# The image hole and the image-state series

**Lecturer:** We use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so lengths are in bohr and energies in hartree. An electron at rest far outside the solid has zero energy. The solid fills $z<z_0$ and vacuum fills $z>z_0$. We call $z=z_0$ the image plane, write $x=z-z_0$, and let $p$ be the lateral distance from the surface normal through the electron. The solid is a linear, isotropic continuum without free charge, with a dielectric constant $\varepsilon>1$ independent of position and wavelength. The limit $\varepsilon\to\infty$ is a grounded perfect conductor, our model of a metal.

**Student:** A continuum has no electrons that avoid one another. What does "hole" mean there?

**Lecturer:** It means the positive charge that the outside electron induces in the solid, counted as missing electrons.

## Problem 1. The shape of the hole

*An electron of charge $-1$ is held at $x=d>0$. Find the induced surface charge, its total and its lateral size.*

**Solution.**

**Lecturer:** Let $R_\mp=\sqrt{p^2+(x\mp d)^2}$ be the distances from the electron and from its mirror point. Try the electrostatic potentials

$$\phi_{\rm out}=-\frac{1}{R_-}+\frac{\beta}{R_+},\qquad \phi_{\rm in}=-\frac{1-\beta}{R_-}.$$

Each solves Poisson's equation in its own half-space and vanishes at infinity. They agree at $x=0$, where $R_-=R_+=R=\sqrt{p^2+d^2}$. The normal fields $\mathcal E=-\partial\phi/\partial x$ on the two sides of the plane are

$$\mathcal E_{\rm out}=\frac{(1+\beta)d}{R^3},\qquad \mathcal E_{\rm in}=\frac{(1-\beta)d}{R^3}.$$

Continuity of the normal displacement, $\mathcal E_{\rm out}=\varepsilon\,\mathcal E_{\rm in}$, requires $1+\beta=\varepsilon(1-\beta)$, or

$$\beta=\frac{\varepsilon-1}{\varepsilon+1}.\tag{1}$$

By the uniqueness theorem of electrostatics this is the solution.

**Student:** So the hole is a point charge $\beta$ at depth $d$ inside the solid.

**Lecturer:** No. The mirror point enters $\phi_{\rm out}$, which holds in the vacuum. Inside the solid $\phi_{\rm in}$ has no singularity and obeys Laplace's equation, so the interior carries no charge. The induced charge lies on the plane, and Gauss's law gives it as the jump of the field:

$$\sigma(p)=\frac{\mathcal E_{\rm out}-\mathcal E_{\rm in}}{4\pi}=\frac{\beta\,d}{2\pi\,(p^2+d^2)^{3/2}}.\tag{2}$$

The charge within a lateral radius $P$ is

$$Q(P)=\int_0^P\sigma\,2\pi p\,dp=\beta\left(1-\frac{d}{\sqrt{P^2+d^2}}\right).$$

The total is $\beta$ at every distance $d$, and half of it lies within $P=\sqrt3\,d$. For the metal $\beta=1$, so the hole holds one electron. As the electron moves away, its hole stays on the surface and widens in proportion to $d$.

**Student:** Why should a dielectric stop short of one electron?

**Lecturer:** According to $\phi_{\rm in}$, electron and hole together act inside the solid like a charge $-(1-\beta)=-2/(\varepsilon+1)$ at the electron's position. A conductor has no interior field, which forces $\beta=1$. A dielectric needs an interior field to sustain its polarization, so $\beta<1$.

## Problem 2. The energy of electron and hole

*Find the potential of the hole at the electron, and the energy of the system as a function of the electron's position.*

**Solution.**

**Lecturer:** A ring of radius $p$ is at distance $\sqrt{p^2+d^2}$ from the electron. Summing the rings of Eq. (2) gives

$$\phi_{\rm hole}=\int_0^\infty\frac{\sigma\,2\pi p\,dp}{\sqrt{p^2+d^2}}=\beta d\int_0^\infty\frac{p\,dp}{(p^2+d^2)^2}=\frac{\beta}{2d}.$$

**Student:** Then I multiply by the charge $-1$, and the energy is $-\beta/(2d)$.

**Lecturer:** That is the electron's potential energy in the field of a hole that is already there and held fixed. Our hole is created by the electron. Build up the charge as $-\lambda$, with $\lambda$ running from 0 to 1. By linearity the induced potential is $\lambda\beta/(2d)$, and adding the charge $-d\lambda$ costs $-\lambda\beta\,d\lambda/(2d)$. The electron's self-energy does not depend on $d$ and is absorbed in the zero of energy. Since $\int_0^1\lambda\,d\lambda=1/2$, the energy is $-\beta/(4d)$. For an electron at $z$,

$$V(z)=-\frac{\beta}{4(z-z_0)}.\tag{3}$$

**Student:** An electron cannot be charged up by fractions. I want the result with the whole charge.

**Lecturer:** Then carry it in slowly from infinity. At distance $x$ the induced field in the vacuum is that of a charge $\beta$ a distance $2x$ away, so the force on the electron is $-\beta/(4x^2)$. The work you do in bringing it to $d$ is

$$\int_\infty^d\frac{\beta}{4x^2}\,dx=-\frac{\beta}{4d},$$

which is Eq. (3) again.

**Student:** Where has the other half gone?

**Lecturer:** Into polarizing the solid. Hold the electron fixed and scale the whole polarization by a factor $\eta$. The interaction is $-\eta\beta/(2d)$, and in a linear medium the cost of the polarization is quadratic, $c\eta^2$. The sum must be smallest at the equilibrium value $\eta=1$, which gives $c=\beta/(4d)$. This cost cancels half of the interaction.

To write the result in the language of holes, define the deficit of electron number density $h(\mathbf r,\mathbf r')=-\sigma(p')\,\delta(x')$ for an electron at $\mathbf r$. Then

$$\int h\,d^3r'=-\beta,\qquad V=\frac12\int\frac{h(\mathbf r,\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'.$$

For the metal these have the form of the sum rule and of the energy per electron of an exchange-correlation hole. The whole of this hole lies at least a distance $d$ from its electron.

## Problem 3. The bound states

*Assume that the polarization follows the electron instantaneously, so that Eq. (3) acts as a one-electron potential. Assume also an impenetrable wall at the image plane. Find the levels.*

**Solution.**

**Lecturer:** Motion along the surface is free and adds $K^2/2$ for a parallel wave vector $K$. We set $K=0$. With $Z=\beta/4$ the normal motion obeys

$$-\frac12\psi''-\frac{Z}{x}\,\psi=E\psi,\qquad \psi(0)=0.\tag{4}$$

Write $E=-\kappa^2/2$ with $\kappa>0$, and define $\nu=Z/\kappa$ and $y=2\kappa x$. The substitution $\psi=x\,e^{-\kappa x}f(y)$ turns Eq. (4) into Kummer's equation,

$$y f''+(2-y)f'+(\nu-1)f=0.\tag{5}$$

The solution singular at the origin behaves as $1/y$ and violates $\psi(0)=0$. The regular solution is a power series $\sum_j c_jy^j$ with

$$c_{j+1}=\frac{j+1-\nu}{(j+1)(j+2)}\,c_j.$$

Unless the series ends, it grows like $e^y$ times a power of $y$, and $\psi$ cannot be normalized. It ends when $\nu$ is a positive integer $n$, and $f$ is then the Laguerre polynomial $L^{1}_{n-1}(y)$. Hence

$$E_n=-\frac{Z^2}{2n^2}=-\frac{\beta^2}{32\,n^2},\qquad n=1,2,3,\dots\tag{6}$$

**Student:** That is the hydrogen spectrum, but this problem is one-dimensional and has no nucleus.

**Lecturer:** Equation (4), with its boundary condition, is the radial equation for $r$ times the wave function of an $s$ state around a charge $Z$. The metal has $Z=1/4$, so its levels are those of hydrogen divided by 16. The hydrogenic mean radius $3n^2/(2Z)$ carries over as the mean distance from the image plane:

$$\langle x\rangle_n=\frac{6n^2}{\beta}.\tag{7}$$

The levels are infinite in number and accumulate at the vacuum level. Had you kept $-\beta/(2d)$ as the potential, every binding energy would have been four times as large.

## Problem 4. Moving the wall

*Keep the potential of Eq. (3), but put the wall at $x=b>0$. Find the levels in the limit of large $n$.*

**Solution.**

**Student:** The wall at the image plane was an arbitrary choice, and the potential diverges right there. Moving it could destroy the whole series.

**Lecturer:** It shifts a phase, which we can calculate. Large $n$ means $E\to0$. At fixed $x$ we may then drop $E$ in the differential equation (4), and the solutions are Bessel functions of $s=\sqrt{8Zx}$:

$$\psi\propto\sqrt{x}\,\bigl[\cos\theta\,J_1(s)+\sin\theta\,Y_1(s)\bigr].$$

The wall sits at $s_b=\sqrt{8Zb}=\sqrt{2\beta b}$, and $\psi=0$ there fixes $\tan\theta=-J_1(s_b)/Y_1(s_b)$. For $s\gg1$ the asymptotic forms of the Bessel functions give

$$\psi\propto x^{1/4}\cos\left(s-\frac{3\pi}{4}-\theta\right).$$

Now come from outside. The local momentum is $q=\sqrt{2Z/x-\kappa^2}$, with a turning point at $x_t=2Z/\kappa^2$. For large $\nu$ the WKB connection formula gives the solution that decays beyond $x_t$ as

$$\psi\propto q^{-1/2}\cos\left(\int_x^{x_t}q\,dx'-\frac{\pi}{4}\right).$$

It applies where $|dq/dx|\ll q^2$, which for $x\ll x_t$ is the condition $s\gg1$ again. The integral from 0 to $x_t$ is $\pi Z/\kappa=\pi\nu$. The integral from 0 to $x$ tends to $s$ as $\nu\to\infty$ at fixed $x$. The outer solution therefore becomes

$$\psi\propto x^{1/4}\cos\left(s+\frac{\pi}{4}-\pi\nu\right).$$

The two cosines are proportional when their phases differ by a multiple of $\pi$, that is, when $\nu-\theta/\pi$ is an integer. For large $n$,

$$E_n=-\frac{\beta^2}{32\,(n+a)^2},\qquad \tan\pi a=-\frac{J_1(\sqrt{2\beta b})}{Y_1(\sqrt{2\beta b})}.\tag{8}$$

The quantum defect $a=\theta/\pi$ is taken on the branch that starts from zero at $b=0$, so that $n$ labels the same states as in Eq. (6). For the metal this is $E_n=-1/[32(n+a)^2]$.

**Student:** I would expect a wall that pushes the electron outward to weaken the binding. Does your sign agree?

**Lecturer:** For small argument $J_1\simeq s/2$ and $Y_1\simeq-2/(\pi s)$, so $a\simeq\beta b/2$ as $b\to0$. This is positive, and the levels rise. The tail of the potential fixes the factor $\beta^2/32$ and the infinite number of levels, while the position of the wall enters through $a$.

## Problem 5. What a local potential can do

*Let the electron density of the solid have the tail $\rho(x)=\rho_0e^{-2kx}$ for $x>0$, with $k>0$, and let the surface levels be empty, so that they add nothing to it. With the wall at $x=0$, can a potential $v(\rho(x))$ that depends on the local density alone reproduce the series?*

**Solution.**

**Lecturer:** Start with exchange in the local density approximation. Its energy per volume is $-\tfrac34(3/\pi)^{1/3}\rho^{4/3}$, and the derivative with respect to $\rho$ is the potential

$$v_{\rm x}=-\left(\frac{3\rho}{\pi}\right)^{1/3}=-V_0\,e^{-x/\ell},\qquad V_0=\left(\frac{3\rho_0}{\pi}\right)^{1/3},\quad \ell=\frac{3}{2k}.\tag{9}$$

It decays exponentially because it is a power, $\rho^{1/3}$, of the exponentially decaying density at the electron. Equation (3) is set by a charge that stays behind on the surface.

Put $v_{\rm x}$ in place of $-Z/x$ in Eq. (4), and change to the variable $t=t_0e^{-x/(2\ell)}$ with $t_0=\ell\sqrt{8V_0}$. The result is Bessel's equation of order $\mu=2\kappa\ell$. The solution that decays as $x\to\infty$, where $t\to0$, is $J_\mu(t)$. The wall then requires

$$J_\mu(t_0)=0,\qquad E=-\frac{\mu^2}{8\ell^2}.\tag{10}$$

Each positive zero of $J_\mu$ increases continuously and without bound as $\mu$ grows. There is thus one level for each zero of $J_0$ below $t_0$, and that is a finite number.

**Student:** That rules out one formula. I could add correlation, or choose a smaller power of the density.

**Lecturer:** Take any potential with $|v|\le C\rho^\gamma$, where $C$ and $\gamma$ are positive constants. Bargmann's theorem bounds the number $N$ of bound states on a half-line with $\psi(0)=0$ by $2\int_0^\infty x|v|\,dx$. Therefore

$$N\le 2C\rho_0^\gamma\int_0^\infty x\,e^{-2\gamma kx}\,dx=\frac{C\rho_0^\gamma}{2\gamma^2k^2}.\tag{11}$$

This is finite for every such power. The electrostatic potential energy outside a neutral planar surface does not change the conclusion: from $v_{\rm H}''=-4\pi\rho$ it is $v_{\rm H}=-\pi\rho/k^2$, which adds a finite amount to the integral. For the image potential $x|V|$ is constant and the integral diverges, as it must for an infinite series.

**Student:** Then I leave powers behind. The logarithm of the density measures the distance, so I take $v=-A/\ln(1/\rho)$ at small $\rho$. Far out this is $-A/(2kx)$. With $A=\beta k/2$ it is your image tail, from a local function.

**Lecturer:** It is, for the surface to which you fitted $A$. But a local functional has to use the same function $v(\rho)$ for different surfaces. Suppose that any such function gives $xv\to-\beta/4$ along the tail. Since $\ln(1/\rho)=2kx-\ln\rho_0$, it follows that

$$\lim_{\rho\to0}\,v(\rho)\ln\frac1\rho=-\frac{\beta k}{2}.\tag{12}$$

The left side belongs to the function, and the right side belongs to the surface. Two metals with different decay constants $k$ would demand two values of one limit. So would two dielectrics with the same tail and different $\varepsilon$. No single function of the local density gives the image tail for two surfaces with different $\beta k$.

## Problem 6. A silicon surface

*Model silicon as a continuum with the static dielectric constant 11.7 (compiled value, Ioffe Institute). (a) Find the hole and its energy for an electron 1 nm from the image plane. (b) Find the first three levels with the wall at the image plane, and with the wall at an assumed distance $b$ = 1 bohr. (c) Compare with local exchange for an assumed density tail with $\rho_0$ = 0.01 bohr⁻³ and $k$ = 0.6 bohr⁻¹.*

**Solution.**

**Lecturer:** For part (a), Eq. (1) gives $\beta$ = 0.843, which is the number of electrons missing from the hole. Half of that charge lies within a radius of 1.73 nm. The electron's potential energy in the field of the fixed hole is −0.607 eV, and the charging factor $1/2$ makes the energy of Eq. (3) −0.303 eV.

For part (b), the levels of Eq. (6) are those of the metal multiplied by $\beta^2$ = 0.710. With the displaced wall the Bessel argument is $s_b$ = 1.30, and Eq. (8) gives $a$ = 0.242. The table lists binding energies $-E_n$ from Eqs. (6) and (8), and mean distances from Eq. (7).

| $n$ | Metal, $b=0$ (eV) | Silicon model, $b=0$ (eV) | Silicon model, $b=0$: $\langle x\rangle_n$ (nm) | Silicon model, displaced wall (eV) |
|---|---|---|---|---|
| 1 | 0.850 | 0.604 | 0.377 | 0.392 |
| 2 | 0.213 | 0.151 | 1.51 | 0.120 |
| 3 | 0.0945 | 0.0671 | 3.39 | 0.0574 |

**Student:** You derived Eq. (8) for large $n$, and now you use it at $n=1$.

**Lecturer:** We can test that. The solution of Eq. (5) for which $\psi$ decays at infinity is Tricomi's function $U(1-\nu,2,y)$. The wall lies at $y=2Zb/\nu$, so the level condition at any $\nu$ is

$$U\!\left(1-\nu,\,2,\,\frac{2Zb}{\nu}\right)=0.$$

Its lowest root is $\nu$ = 1.238, against $1+a$ = 1.242. The corresponding binding energy is 0.394 eV, which differs from the table entry by less than 1 percent.

For part (c), Eq. (9) gives $V_0$ = 5.77 eV and $\ell$ = 0.132 nm. At 1 nm the local potential is −3.01 meV, against −303 meV for the image potential. The well parameter $t_0$ = 3.26 lies between the first two zeros of $J_0$, which are 2.40 and 5.52. With the wall at the image plane, local exchange alone therefore binds one level. Equation (10) gives $\mu$ = 0.582 and a binding energy of 0.184 eV for it. With the same wall the image potential binds its lowest level by 0.604 eV and has infinitely many above it.

The distance $x$ from the image plane is varied in the plot, which shows the depths of the two potentials on a logarithmic scale for $\varepsilon$ = 11.7, $\rho_0$ = 0.01 bohr⁻³ and $k$ = 0.6 bohr⁻¹. Local exchange is a straight line that drops by a factor of ten every 0.305 nm, while the image potential falls only as $1/x$, the slow tail that binds the infinite series. The horizontal lines mark the binding energy of the lowest level in each potential, with the wall at the image plane.

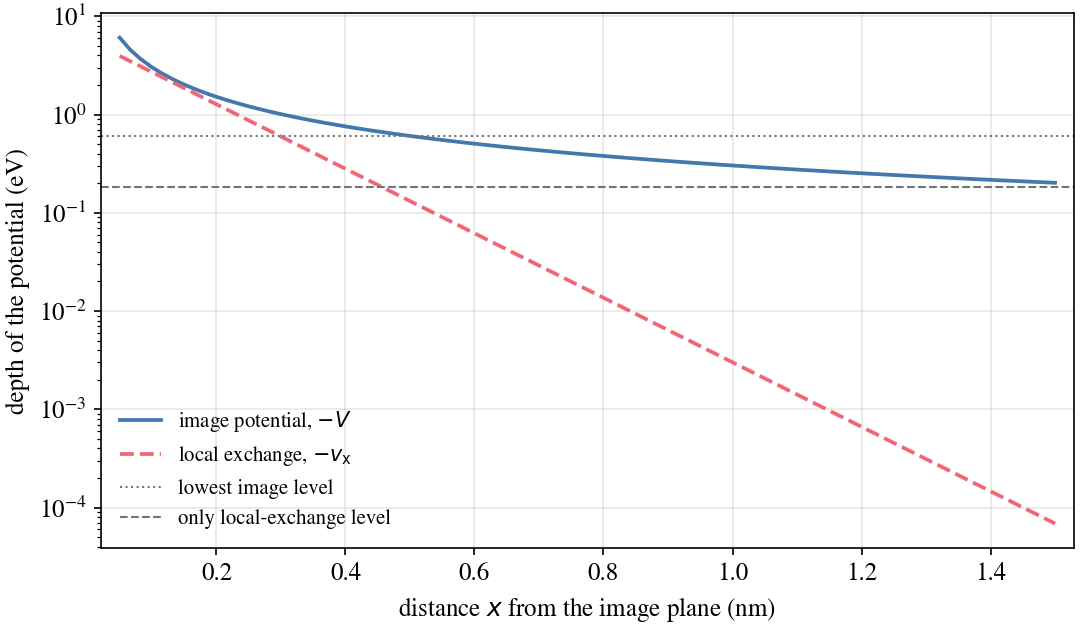

**Student:** Does the band gap of silicon supply the wall that you have been assuming?

**Lecturer:** Take the compiled gap $E_g$ = 1.12 eV (Wing 2021) and the compiled polycrystalline work function $W$ = 4.82 eV (Tran 2019), with flat bands and the Fermi level inside the gap. The conduction-band edge is at most $E_g$ above the Fermi level, so it is at least $W-E_g$ = 3.70 eV below the vacuum level. Every silicon level in the table lies above that edge, so the fundamental gap does not supply the wall. The wall is a premise, and the energies are those of the model: a continuum with silicon's dielectric constant, an instantaneous response and an impenetrable surface.

Under these premises the hole holds 0.843 of an electron, the potential is $-\beta/[4(z-z_0)]$, and the binding energies approach 0.604 eV divided by $(n+a)^2$. By Eq. (11), no potential bounded by a positive power of an exponentially decaying density has such a series.